# When a thin foil is not quite uniform: recombination-limited hydrogen release

**Student:** You say a slab that loses hydrogen by surface recombination follows

$$c(t)=\frac{c_0}{1+4Kc_0t/L}.$$

Where does the 4 come from, and which step needs the slab to be uniform?

**Lecturer:** Conventions first. The slab has thickness $L$ and two identical faces at $x=\pm L/2$. The concentration $c$ counts hydrogen atoms per volume. Each face emits $q=Kc_s^2$ molecules per area and time, where $c_s$ is the atomic concentration just inside that face. No hydrogen returns from the vacuum, none is trapped, and $K$ and the diffusivity $D$ are constant.

A molecule carries two atoms and there are two faces. With $\bar c$ for the mean concentration across the thickness, atom conservation gives

$$L\frac{d\bar c}{dt}=-4Kc_s^2 .$$

That is the 4. Uniformity has not been used yet.

**Student:** But this equation has two unknowns, $\bar c$ and $c_s$.

**Lecturer:** That is where the assumption enters. Setting $c_s=\bar c=c$ closes the equation:

$$\frac{d}{dt}\left(\frac1c\right)=\frac{4K}{L}.$$

Integrating from $c(0)=c_0$ gives your formula. The flux from each face is then

$$q_0(t)=\frac{Kc_0^2}{(1+4Kc_0t/L)^2}\;\longrightarrow\;\frac{L^2}{16Kt^2}\qquad(t\to\infty),$$

and $c_0$ has dropped out of the limit.

**Student:** Then the assumption contradicts itself. If the concentration is uniform, its gradient is zero, and no atoms reach the faces.

**Lecturer:** At finite $D$ it does. Each face removes $J=2Kc_s^2$ atoms per area and time, so Fick's law demands a slope $-J/D$ at $x=L/2$. The slope vanishes when $D\to\infty$ at fixed $J$. For finite $D$ the surface lies below the mean, and we need to know by how much.

## The profile that feeds the faces

**Lecturer:** Write $c(x,t)=\bar c(t)+v(x,t)$, where $v$ has zero mean. The diffusion equation and $d\bar c/dt=-2J/L$ give

$$\frac{\partial v}{\partial t}=D\frac{\partial^2v}{\partial x^2}+\frac{2J}{L}.$$

To lowest order, drop $\partial v/\partial t$. The solution with zero mean and the required slopes at both faces is

$$v(x)=\frac{J}{DL}\left(\frac{L^2}{12}-x^2\right).$$

At $x=L/2$ this gives

$$\bar c-c_s=\frac{JL}{6D}=\frac{KL}{3D}\,c_s^2 .$$

**Student:** You dropped a time derivative in a problem about decay in time. What permits that?

**Lecturer:** A comparison of two times. A departure from the parabola that is symmetric about the midplane and has zero mean consists of modes $\cos(2\pi nx/L)$, $n\ge1$. They decay at the rates $4\pi^2n^2D/L^2$, so the slowest has the time constant

$$t_D=\frac{L^2}{4\pi^2D}.$$

The emission changes on the time scale

$$t_R=\frac{L}{4Kc_0}.$$

Their ratio is

$$\frac{t_D}{t_R}=\frac{\beta}{\pi^2},\qquad \beta=\frac{KLc_0}{D}.$$

So the premise is $\beta\ll1$. The deviation $v/c_0$ is of order $\beta$, and the dropped derivative changes it at order $\beta^2$. We keep the first power of $\beta$.

## The first correction

**Student:** Then replace $c_s$ by the slightly smaller value and the flux goes down. Is that the whole correction?

**Lecturer:** No, because a lower flux leaves more hydrogen inside, and that raises the later flux. We have to solve for the mean as well. Use the scaled quantities

$$u=\frac{\bar c}{c_0},\qquad \tau=\frac{t}{t_R}=\frac{4Kc_0t}{L},\qquad s=1+\tau .$$

The surface relation becomes, to first order,

$$\frac{c_s}{c_0}=u-\frac{\beta}{3}u^2 .$$

Insert this into the conservation law:

$$\frac{du}{d\tau}=-u^2\left(1-\frac{2\beta}{3}u\right).$$

**Student:** That is nonlinear. Do you have to guess a solution?

**Lecturer:** Take the reciprocal, $w=1/u$. Then

$$\frac{dw}{d\tau}=1-\frac{2\beta}{3w}.$$

In the small term we may use the uniform solution $w=s$. Integration from $w(0)=1$ gives

$$w=s-\frac{2\beta}{3}\ln s,$$

and therefore, to first order,

$$u=\frac1s+\frac{2\beta}{3}\frac{\ln s}{s^2}.$$

The second term is positive for $t>0$: the slab retains more hydrogen than the uniform formula says. Now return to the surface:

$$\frac{c_s}{c_0}=\frac1s+\frac{\beta}{3}\frac{2\ln s-1}{s^2}.$$

Squaring and keeping the first power of $\beta$ yields

$$q(t)=q_0(t)\,[1+\delta(t)],\qquad
\boxed{\;\delta(t)=\frac{2\beta}{3}\,\frac{2\ln s-1}{s}\;}$$

This is the first correction for finite diffusivity, once the initial profile has relaxed to the parabola.

**Student:** The bracket changes sign. How can slower diffusion ever increase the outgassing?

**Lecturer:** Separate the two contributions. The surface depletion contributes $-2\beta/(3s)$ to $\delta$. The retained hydrogen contributes $+4\beta\ln s/(3s)$. The first dominates while $\ln s<1/2$, the second when $\ln s>1/2$. The change of sign occurs at

$$t_\times=(\sqrt e-1)\,t_R .$$

Conservation requires such a change. With or without the correction, all the hydrogen eventually leaves, so the integral of $q-q_0$ over time must vanish. At first order this means

$$\int_1^\infty\frac{2\ln s-1}{s^3}\,ds=2\cdot\frac14-\frac12=0,$$

which is satisfied.

**Student:** And the largest increase?

**Lecturer:** Differentiate $(2\ln s-1)/s$. The numerator of the derivative is $3-2\ln s$, so the maximum lies at $s=e^{3/2}$, where

$$\delta_{\max}=\frac{4\beta}{3}e^{-3/2}.$$

## The missing parabola at the start

**Student:** I still object to $t=0$. You start with a uniform slab, yet your formula gives $\delta(0)=-2\beta/3$. The surface concentration is $c_0$ at that instant, so $\delta$ should be zero.

**Lecturer:** Correct. The parabola has to form first. During this short stage $J$ equals $2Kc_0^2$ to leading order. Expand the parabola in the cosine modes; the coefficient of mode $n$ is

$$a_n=-\frac{JL}{\pi^2D}\frac{(-1)^n}{n^2}.$$

The initial departure from the parabola is $-v(x)$, and each mode of it decays at its own rate. At the surface this gives

$$\frac{\bar c-c_s}{c_0}=\frac{\beta}{3}\,[1-g(t)],\qquad
g(t)=\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2t/t_D}}{n^2}.$$

Since $\sum 1/n^2=\pi^2/6$, we have $g(0)=1$, and the deficit starts at zero as you demand. In this stage $\delta=-\tfrac{2\beta}{3}(1-g)$ to first order, which runs from zero towards $-2\beta/3$.

**Student:** Then the mean concentration has the wrong history too. Doesn't that spoil the later result?

**Lecturer:** Compute the damage. The missing deficit adds $2\beta g/3$ to $dw/d\tau$. In scaled time the exponent of mode $n$ is $-\pi^2n^2\tau/\beta$, so the total shift in $w$ is

$$\Delta w=\frac{2\beta}{3}\cdot\frac{6}{\pi^2}\sum_{n=1}^\infty\frac1{n^2}\cdot\frac{\beta}{\pi^2n^2}
=\frac{4\beta^2}{\pi^4}\cdot\frac{\pi^4}{90}=\frac{2\beta^2}{45}.$$

It is of second order. The boxed result therefore needs no change at first order after the modes have decayed.

## Size in a contaminated nickel foil

**Student:** Put numbers in. The case is a nickel foil with a contaminated surface at 550 K.

**Lecturer:** We treat a model of such a foil, 0.1 mm thick and held at that temperature, with $K$ and $D$ taken as constant. Contamination enters through the value of $K$, taken as equal on both faces and uniform over them. The assumed parameters are

- initial concentration $c_0=$ 10²⁵ $\mathrm{m^{-3}}$,
- diffusivity $D=$ 10⁻¹⁰ $\mathrm{m^2\,s^{-1}}$,
- recombination coefficient $K=$ 10⁻³² $\mathrm{m^4\,s^{-1}}$.

The results below belong to this model. They give

$$\beta=\frac{KLc_0}{D}=\;$$

0.100, with $t_R=$ 250 s and $t_D=$ 2.53 s.

**Student:** So when does the flux cross the uniform prediction, and how far above it does it climb?

**Lecturer:** It crosses at 162 s. The largest positive correction is 2.98 percent, at 870 s. Here are three times, with fluxes in molecules per square metre and second from one face:

| Time (s) | Uniform flux $q_0$ | Corrected flux $q$ | $\delta$ (percent) |
|---:|---:|---:|---:|
| 100 | 5.10 × 10¹⁷ | 5.02 × 10¹⁷ | −1.56 |
| 1000 | 4.00 × 10¹⁶ | 4.12 × 10¹⁶ | 2.96 |
| 10000 | 5.95 × 10¹⁴ | 6.01 × 10¹⁴ | 1.05 |

**Student:** Is the first row late enough for the parabola?

**Lecturer:** By then the slowest mode has been multiplied by $e^{-t/t_D}=$ 7.2 × 10⁻¹⁸, so the parabolic relation applies. The start-up shift in $w$ is 4.44 × 10⁻⁴. At 1000 s the first-order term $\tfrac{2\beta}{3}\ln s$ in $w$ is 0.107, which is larger.

**Student:** At 1000 s the corrected flux exceeds the uniform one. Does the foil also contain more hydrogen?

**Lecturer:** Yes. The relative surplus in the mean is $\tfrac{2\beta}{3}\ln s/s$, which is 2.15 percent at that time. It raises the flux by twice this percentage at first order, because emission is quadratic. The surface depletion then takes away $2\beta/(3s)$, or 1.33 percent. The difference is the entry in the table.

Time $t$ is varied in the plot of $\delta$ and its two contributions, with $L=$ 0.1 mm, $c_0=$ 10²⁵ $\mathrm{m^{-3}}$, $D=$ 10⁻¹⁰ $\mathrm{m^2\,s^{-1}}$ and $K=$ 10⁻³² $\mathrm{m^4\,s^{-1}}$ held fixed. Surface depletion dominates before $t_\times$ and retained hydrogen after it. The total therefore changes sign there, rises to its maximum and then falls slowly towards zero from above.

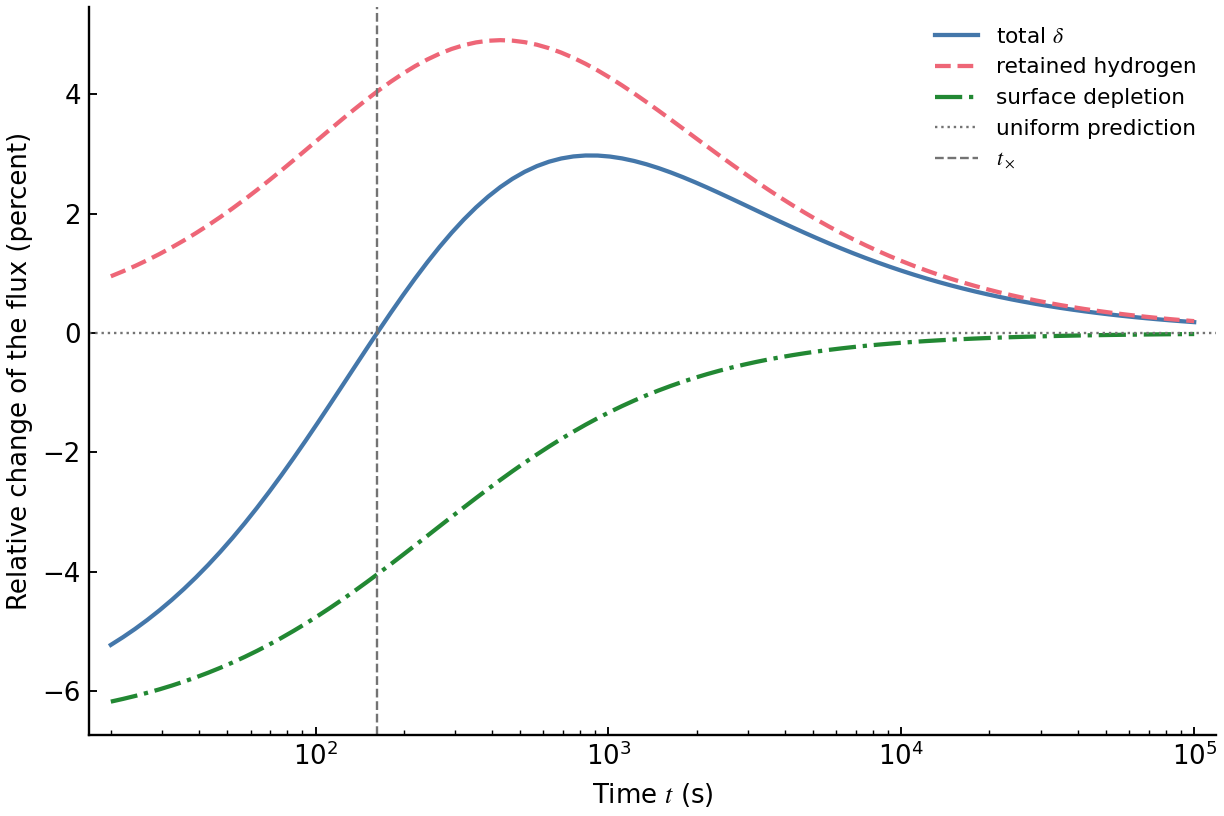

## What happens to the inverse-square tail

**Student:** The attractive part was that the late flux forgets $c_0$. Now $\beta$ contains $c_0$. Have we lost that?

**Lecturer:** The limit survives. Since $\ln s/s\to0$, the correction vanishes and

$$\lim_{t\to\infty}t^2q(t)=\frac{L^2}{16K}.$$

For $\tau\gg1$, replace $s$ by $\tau$ in $\delta$. Then $\beta/\tau=L^2/(4Dt)$, so

$$\delta\simeq\frac{L^2}{3Dt}\left[\ln\frac{4Kc_0t}{L}-\frac12\right].$$

The initial concentration remains inside the logarithm, while the prefactor depends on $L$, $D$ and $t$ alone.

**Student:** Then at 10000 s I can use $L^2/(16Kt^2)$ and blame any difference on diffusion?

**Lecturer:** No. There is another difference, present even in the uniform model:

$$\frac{q_0}{L^2/(16Kt^2)}=\left(\frac{\tau}{1+\tau}\right)^2 .$$

At 10000 s the uniform flux is 4.82 percent below the limiting expression. The diffusion correction at that time is 1.05 percent upward, which is smaller. With both included, the flux is 3.82 percent below the limiting expression.

**Student:** Suppose more contamination lowers $K$. Does that make the uniform assumption better or worse?

**Lecturer:** Better, measured by the largest correction. If $K$ falls by a factor $g_K$ while $L$, $c_0$ and $D$ stay fixed, $\beta$ and $\delta_{\max}$ fall by the same factor. The time of the maximum,

$$(e^{3/2}-1)\frac{L}{4Kc_0},$$

grows by that factor. The hydrogen leaves more slowly, and diffusion has more time to level the profile.

**Student:** So a dirtier surface also means less outgassing at late times?

**Lecturer:** Not within the tail. There $q\simeq L^2/(16Kt^2)$, so at a fixed time a lower $K$ gives a higher flux, provided that $4Kc_0t/L\gg1$ still holds. Less hydrogen left earlier, and the larger remaining concentration outweighs the smaller coefficient: $\bar c$ varies as $1/K$, and $K\bar c^2$ therefore also varies as $1/K$.

## A thickness criterion

**Student:** Can I decide beforehand whether to keep the correction?

**Lecturer:** Yes. For $s\ge1$, the function $(2\ln s-1)/s$ starts at $-1$, rises to $2e^{-3/2}$, and then falls towards zero from above. Its magnitude is therefore at most 1. The start-up stage runs between zero and $-2\beta/3$, so at first order

$$|\delta(t)|\le\frac{2\beta}{3}=\frac{2KLc_0}{3D}$$

at every time. To keep the correction within a chosen fraction $\eta\ll1$, it is sufficient that

$$L\le\frac{3\eta D}{2Kc_0}.$$

For $\eta=$ 1 percent and the assumed parameters of the foil, this thickness is 0.0150 mm. The 0.1 mm foil is thicker, and its bound $2\beta/3$ is 6.67 percent.

**Student:** So I test $KLc_0/D$ first. If it is small but the tolerance is tighter than two thirds of it, I multiply the uniform flux by $1+\delta$.

**Lecturer:** Yes, for times well beyond $t_D$. During the first few $t_D$, use $1-\tfrac{2\beta}{3}(1-g)$ instead. Both factors follow from the same fact: the faces respond to $c_s$, while conservation counts $\bar c$.